## Ions that start from rest: a hidden premise in sheath relaxation

A titanium plate in an oxygen plasma is pulsed to a constant sheath voltage of 2000 V. The sheath edge moves outward and settles at a steady thickness. The law for this motion lets ions enter the sheath at the Bohm speed, but takes its current from a formula in which they start from rest. Removing that mismatch gives a correction of first order in $\sqrt{T_e/V_0}$.

### The law and its premises

The sheath is planar and collisionless, with singly charged ions of mass $M$ and no electrons inside. The field vanishes at its edge. The voltage $V_0>0$ is the drop from edge to plate, $T_e$ is the electron temperature in volts, and $u_B=\sqrt{eT_e/M}$. The plate enters through its potential alone; electron emission from it is left out.

An edge at distance $s$ from the plate moves outward at $ds/dt$ through plasma of uniform density $n_0$, while ions flow toward the plate at $u_B$. The ion current collected at the edge is set equal to the steady Child current at the same $s$ (the quasi-static premise):

$$e n_0\left(u_B+\frac{ds}{dt}\right)=\frac{4}{9}\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V_0^{3/2}}{s^2}.$$

Let $s_c$ be the thickness at which the right side equals $en_0u_B$. Then

$$\frac{ds}{dt}=u_B\,\frac{s_c^2-s^2}{s^2},\qquad s_c\,\mathrm{artanh}\frac{s}{s_c}-s=u_Bt+C.$$

At $t=0$ the electrons have left and the ions still have density $n_0$. This matrix sheath has thickness $s_0=\sqrt{2\varepsilon_0V_0/(en_0)}$, so $C=s_c\,\mathrm{artanh}(s_0/s_c)-s_0$, for $s_0<s_c$.

### Where the premise enters

The left side of the current balance has ions arriving at $u_B$. The Child formula on the right sets their entry speed to zero. Now give them the speed $u_B$ there too, and keep every other premise.

Let $\phi$ be the potential drop from the edge to a point at depth $x$ inside the sheath. Energy conservation gives $v=\sqrt{2e/M}\,\sqrt{\phi+T_e/2}$. With $K=(j/\varepsilon_0)\sqrt{M/(2e)}$, Poisson's equation becomes

$$\phi''=\frac{K}{\sqrt{\phi+T_e/2}}.$$

Multiply by $\phi'$ and integrate from the edge, where $\phi=\phi'=0$:

$$\phi'^2=4K\left(\sqrt{\phi+T_e/2}-\sqrt{T_e/2}\right).$$

To integrate $dx=d\phi/\phi'$, put $w=\sqrt{\phi+T_e/2}$ and $w_0=\sqrt{T_e/2}$. With $w_1=\sqrt{V_0+T_e/2}$ at the plate,

$$s=\frac{1}{\sqrt K}\int_{w_0}^{w_1}\frac{w\,dw}{\sqrt{w-w_0}}=\frac{2}{3\sqrt K}\sqrt{w_1-w_0}\,(w_1+2w_0).$$

Squaring and solving for $j$ gives the Child current times a factor $f$:

$$f=\left(\sqrt{1+\delta^2}-\delta\right)\left(\sqrt{1+\delta^2}+2\delta\right)^2=1+3\delta+O(\delta^2),\qquad \delta=\sqrt{\frac{T_e}{2V_0}}.$$

### What changes in the motion

The factor $f$ does not depend on $s$. The relaxation law therefore keeps its form, with $s_c$ replaced by

$$s_c\sqrt f\simeq s_c\left(1+\tfrac{3}{2}\delta\right).$$

The matrix thickness $s_0$ depends on density and voltage, so it stays; $C$ must be recalculated with the new steady thickness. Linearizing the equation of motion about the steady state gives a decay time $s_c\sqrt f/(2u_B)$, which lengthens by the same factor $\sqrt f$. The steady current remains $en_0u_B$.

For the shift at a given time, write $y=s/s_c$ and $y_0=s_0/s_c$. The time to reach $y$ is

$$t=\frac{s_c}{u_B}\int_{y_0}^{y}\frac{q^2\,dq}{f-q^2}.$$

Vary $f$ about 1 by $3\delta$ at fixed $t$, $s_0$ and $s_c$:

$$\frac{\Delta s}{s_c}=3\delta\,\frac{1-y^2}{y^2}\,[g(y)-g(y_0)],\qquad g(y)=\frac{y}{2(1-y^2)}-\frac{\mathrm{artanh}\,y}{2}.$$

As $y\to1$, this tends to $3\delta/2$, in agreement with the steady shift.

### Size in the oxygen pulse

Take O₂⁺ ions of mass 32 amu, an assumed electron temperature of 3 V and an assumed density of 10¹⁰ cm⁻³. The model gives $u_B=$ 3010 m/s, $s_0=$ 4.70 mm and $s_c=$ 13.4 mm.

Here $\delta=$ 0.0274. The steady sheath thickens by 4.11 % to first order, or 4.08 % with the full $f$. In length, the first-order shift is 0.550 mm.

| Time (µs) | Original $s$ (mm) | First-order $\Delta s$ (mm) | $\Delta s$ with full $f$ (mm) | First-order $\Delta s/s$ (%) |
|---|---|---|---|---|
| 1.0 | 10.2 | 0.311 | 0.308 | 3.05 |
| 3.0 | 12.4 | 0.440 | 0.434 | 3.55 |
| 10.0 | 13.4 | 0.541 | 0.537 | 4.05 |

The relative shift grows across these three times. The entry energy is 0.0750 % of the energy gained in the sheath, but the thickness correction follows the square root of that ratio. It measures the effect of entry speed alone: electrons are still excluded from the sheath, so it is not the whole correction for finite electron temperature.

How can so small an entry energy noticeably thicken the sheath? The plot compares the steady thickening from the full $f$ with the ratio of entry energy to energy gained, as the sheath voltage varies at a fixed electron temperature of 3 V. On the logarithmic axes the thickening falls only about half as steeply as the energy ratio, and it stays well above that ratio throughout.

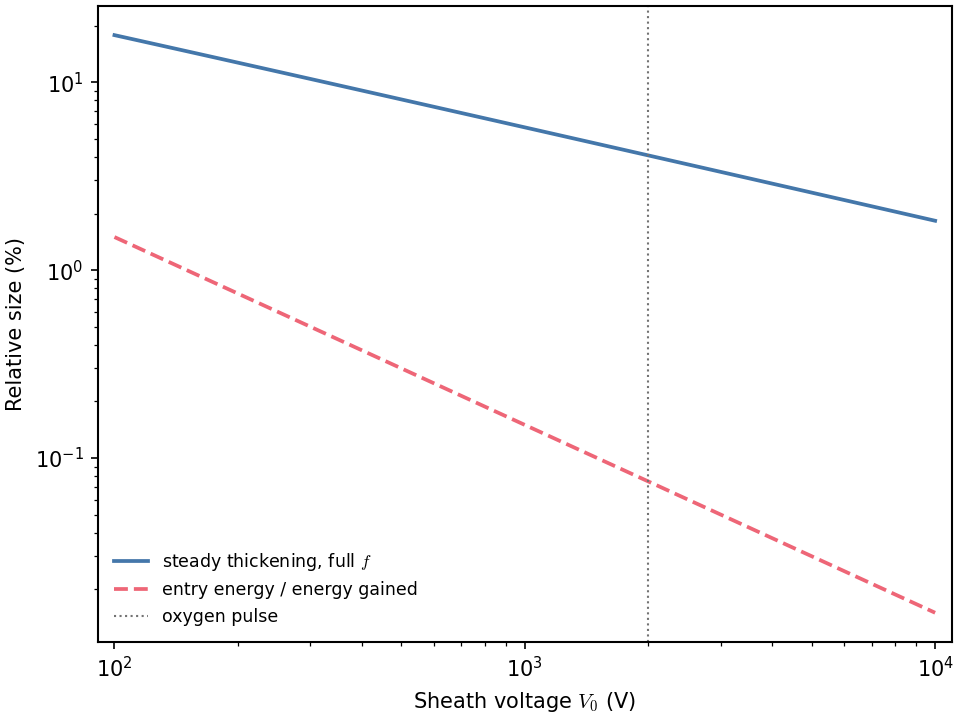

